# Lateral dose limit of a balanced GaN superjunction

## Problem

A vertical GaN drift region consists of alternating n and p pillars. Every pillar has the full width $w$ = 1 µm, and the net ionised dopant density $N$ has the same magnitude in both types. The pillars are stacked along $x$, and current flows along $y$, over the drift length $L$. The wurtzite $c$ axis lies along $x$, so the lateral field is parallel to $c$.

**Data**

| Quantity | Value | Origin |
|---|---|---|
| Pillar width $w$ | 1 µm | given |
| Drift length $L$ | 10 µm | given |
| Blocking voltage $V$ | 2000 V | given |
| Temperature | 300 K | given |
| Static relative permittivity along $c$, $\varepsilon_r$ | 10.4 | compiled value, Ioffe Institute |
| Largest permitted field magnitude $F$ | 250 V/µm | assumed design parameter |

**Model**

- In the blocking state all pillars are fully depleted, with charge density $+qN$ in the n pillars and $-qN$ in the p pillars. Here $q>0$ is the elementary charge.
- The array is periodic in $x$ with period $2w$, and it lies between two planar equipotential electrodes at $y=0$ and $y=L$.
- GaN is a linear dielectric with uniform permittivities and a uniform spontaneous polarization. The lateral permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$.
- The field limit is applied in the interior of the drift region, defined as the range of depth in which the field does not vary with $y$.

**Questions**

1. Derive the lateral field profile and its peak value.
2. Find the largest pillar dose $Nw$ and the largest doping $N$.
3. Find the potential difference between the centres of neighbouring pillars at this doping, and relate it to the onset of full depletion.
4. Decide whether dopings of 10¹⁷ $\mathrm{cm^{-3}}$ and 2 × 10¹⁷ $\mathrm{cm^{-3}}$ meet the field limit.
5. The drift length is raised to 20 µm. Find the new dose limit, first at the same vertical field and then at the same blocking voltage.
6. The pillar width is reduced to 0.5 µm at the original length and voltage. Find the new doping limit and the new centre-to-centre potential difference.

## Solution

### 1. Lateral field profile

**The vertical field is uniform.** The electrostatic field has no curl, so

$$
\frac{\partial E_y}{\partial x}=\frac{\partial E_x}{\partial y}.
$$

In the interior the right-hand side is zero, so $E_y$ has the same value in every pillar.

That value follows from Gauss's law averaged over one period. The term $\partial D_x/\partial x$ averages to zero because $D_x$ is periodic, and the charge averages to zero because the pillars are balanced. The lateral average of $D_y$ is therefore independent of $y$ over the whole drift length, and so is the average of $E_y$. Its integral between the electrodes is the blocking voltage. In magnitude,

$$
E_y=\frac{V}{L}.
$$

**The lateral field obeys a one-dimensional equation.** Since $D_y$ does not vary with $y$ in the interior, Gauss's law reduces to $\partial D_x/\partial x=\rho$. The uniform polarization drops out on differentiation, which leaves

$$
\varepsilon\frac{dE_x}{dx}=\rho(x).
$$

Place $x=0$ at a junction, with an n pillar in $0<x<w$ and a p pillar in $-w<x<0$. Let $E_x(0)=-E_p$. Integration away from the junction on both sides gives

$$
E_x(x)=-E_p+\frac{qN|x|}{\varepsilon},\qquad |x|\le w .
$$

**Periodicity fixes the constant.** The charge is periodic and the electrodes are planar equipotentials, so the potential is periodic as well. The integral of $E_x$ over one period must vanish:

$$
\int_{-w}^{w}E_x\,dx=-2wE_p+\frac{qNw^2}{\varepsilon}=0 .
$$

Hence

$$
\boxed{E_p=\frac{qNw}{2\varepsilon}}
$$

The profile runs linearly from $-E_p$ at $x=0$ to $+E_p$ at $x=w$ and crosses zero at the pillar centre $x=w/2$. The largest lateral magnitude is therefore $E_p$, and it occurs at the junctions. The factor 2 arises because each junction collects the flux of half a pillar: the charge between $x=0$ and $x=w/2$ is $qNw/2$ per unit junction area.

**Check by Fourier series.** The square-wave charge density is

$$
\rho(x)=\frac{4qN}{\pi}\sum_{m=0}^{\infty}\frac{\sin[(2m+1)\pi x/w]}{2m+1}.
$$

Term-by-term integration with zero mean field gives, at the junction,

$$
|E_x(0)|=\frac{4qNw}{\pi^2\varepsilon}\sum_{m=0}^{\infty}\frac{1}{(2m+1)^2}
=\frac{4qNw}{\pi^2\varepsilon}\cdot\frac{\pi^2}{8}=\frac{qNw}{2\varepsilon},
$$

in agreement with the boxed result.

### 2. Dose and doping limits

If the lateral field may not exceed $E_{x,\max}$, the peak formula gives

$$
\boxed{Nw\le\frac{2\varepsilon E_{x,\max}}{q}}
$$

The drift length does not appear. For a given lateral field limit, the permitted pillar dose is the same at every $L$ for which the model has an interior.

The lateral limit follows from the limit on the field magnitude. Since $E_y$ is uniform in the interior, the magnitude is largest where $|E_x|$ is largest, at the junctions. The condition there is $E_p^2+E_y^2\le F^2$, so

$$
E_{x,\max}=\sqrt{F^2-E_y^2}.
$$

The vertical field is

$E_y$ = (2000 V)/(10 µm) = 200 V/µm.

The lateral limit is

$E_{x,\max}$ = [(250 V/µm)² − (200 V/µm)²]$^{1/2}$ = 150 V/µm.

It is convenient to combine the two constants into $\varepsilon_0/q$ = 55.26 $\mathrm{V^{-1}\,µm^{-1}}$. The largest dose is then

$(Nw)_{\max}$ = 2 × 10.4 × (55.26 $\mathrm{V^{-1}\,µm^{-1}}$) × (150 V/µm)

= 1.72 × 10⁵ $\mathrm{µm^{-2}}$ = 1.72 × 10¹³ $\mathrm{cm^{-2}}$.

Division by the full pillar width $w$ = 1.00 × 10⁻⁴ cm gives

$N_{\max}$ = **1.72 × 10¹⁷ $\mathrm{cm^{-3}}$**.

This number belongs to the model with the assumed limit $F$. It is not a measured doping limit of GaN.

### 3. Potential difference between pillar centres

At fixed depth, the potential of the n centre exceeds that of the p centre by

$$
\Delta\phi=-\int_{-w/2}^{w/2}E_x\,dx
=2\int_0^{w/2}\left(\frac{qNw}{2\varepsilon}-\frac{qNx}{\varepsilon}\right)dx
=\frac{qNw^2}{4\varepsilon}.
$$

In terms of the peak field this is $\Delta\phi=E_pw/2$. At the doping limit,

$\Delta\phi$ = ½ × (150 V/µm) × (1 µm) = **75 V**.

The same potential marks the onset of full depletion. Take the abrupt depletion approximation, and let each junction deplete a distance $d<w/2$ into both neighbouring pillars. The field falls linearly from $qNd/\varepsilon$ at the junction to zero at either depletion edge, so the total junction potential is

$$
\phi_j=2\int_0^d\frac{qN(d-x)}{\varepsilon}\,dx=\frac{qNd^2}{\varepsilon}.
$$

The edges advancing from the two sides of a pillar meet at $d=w/2$, where $\phi_j=qNw^2/(4\varepsilon)=\Delta\phi$. The total $\phi_j$ includes the built-in potential, so the lateral reverse bias required for full depletion is $\Delta\phi$ minus the built-in potential.

### 4. Two candidate dopings

The peak formula gives the lateral field for each doping. The magnitude at the junction follows from adding $E_y$ = 200 V/µm in quadrature.

| $N$ ($\mathrm{cm^{-3}}$) | $E_p$ (V/µm) | $\sqrt{E_p^2+E_y^2}$ (V/µm) | Limit $F$ (V/µm) | Verdict |
|---|---|---|---|---|
| 10¹⁷ | 87.0 | 218 | 250 | permitted |
| 2 × 10¹⁷ | 174 | 265 | 250 | exceeds the limit |

The second design fails although its pillars are perfectly balanced. Balance removes the mean charge and keeps the laterally averaged vertical field constant. It does not remove the lateral field between the pillars, which grows in proportion to the dose.

### 5. A longer drift region

**Same vertical field.** At $E_y$ = 200 V/µm the longer region blocks

$V$ = (200 V/µm) × (20 µm) = 4000 V.

Neither $F$ nor $E_y$ has changed, so $E_{x,\max}$ is the same. The dose limit remains 1.72 × 10¹³ $\mathrm{cm^{-2}}$, and the doping limit remains 1.72 × 10¹⁷ $\mathrm{cm^{-3}}$.

**Same blocking voltage.** Now the vertical field falls to

$E_y$ = (2000 V)/(20 µm) = 100 V/µm.

This leaves a larger share of the permitted magnitude for the lateral component:

$E_{x,\max}$ = [(250 V/µm)² − (100 V/µm)²]$^{1/2}$ = 229 V/µm.

The dose limit rises to **2.63 × 10¹³ $\mathrm{cm^{-2}}$**, which corresponds to $N$ = 2.63 × 10¹⁷ $\mathrm{cm^{-3}}$ at the original pillar width.

Both cases are contained in

$$
(Nw)_{\max}=\frac{2\varepsilon}{q}\sqrt{F^2-\left(\frac{V}{L}\right)^2},\qquad L>\frac{V}{F}.
$$

Length enters through the vertical field $V/L$, which sets the lateral limit. Once $E_{x,\max}$ is fixed, length has no further effect on the dose.

At 2000 V the expression vanishes at $L=V/F$ = 8 µm, where the vertical field alone uses the whole permitted magnitude. As $L$ grows at fixed voltage, the dose limit approaches $2\varepsilon F/q$ = 2.87 × 10¹³ $\mathrm{cm^{-2}}$ from below.

The plot below shows the dose limit against drift length at a fixed blocking voltage of 2000 V and, for comparison, at a fixed vertical field of 200 V/µm, both with $F$ = 250 V/µm and $\varepsilon_r$ = 10.4. The two cases agree at $L$ = 10 µm. Beyond that length the limit at fixed voltage keeps rising, ever more slowly, while the limit at fixed vertical field stays constant.

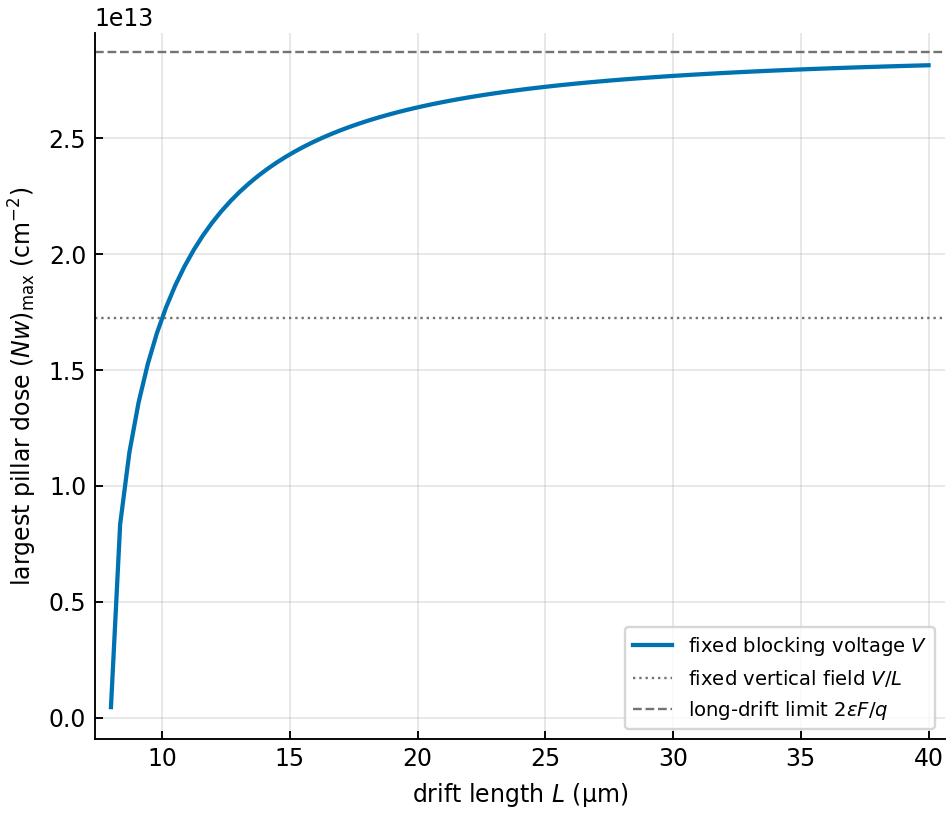

### 6. Narrower pillars

At the original length and voltage, $E_{x,\max}$ is again 150 V/µm, and the dose limit is unchanged. The doping limit is the dose divided by the new width:

$N_{\max}$ = (1.72 × 10¹³ $\mathrm{cm^{-2}}$)/(5.00 × 10⁻⁵ cm) = **3.45 × 10¹⁷ $\mathrm{cm^{-3}}$**.

The potential difference between pillar centres at this limit is

$\Delta\phi$ = ½ × (150 V/µm) × (0.5 µm) = **37.5 V**.

Halving the width doubles the permitted doping, because the product $Nw$ is fixed. It also halves $\Delta\phi$, because the same peak field acts over half the distance.

## Results

| Case | $E_{x,\max}$ (V/µm) | $(Nw)_{\max}$ ($\mathrm{cm^{-2}}$) | $N_{\max}$ ($\mathrm{cm^{-3}}$) |
|---|---|---|---|
| $w$ = 1 µm, $L$ = 10 µm, $V$ = 2000 V | 150 | 1.72 × 10¹³ | 1.72 × 10¹⁷ |
| $w$ = 1 µm, $L$ = 20 µm, $V$ = 4000 V | 150 | 1.72 × 10¹³ | 1.72 × 10¹⁷ |
| $w$ = 1 µm, $L$ = 20 µm, $V$ = 2000 V | 229 | 2.63 × 10¹³ | 2.63 × 10¹⁷ |
| $w$ = 0.5 µm, $L$ = 10 µm, $V$ = 2000 V | 150 | 1.72 × 10¹³ | 3.45 × 10¹⁷ |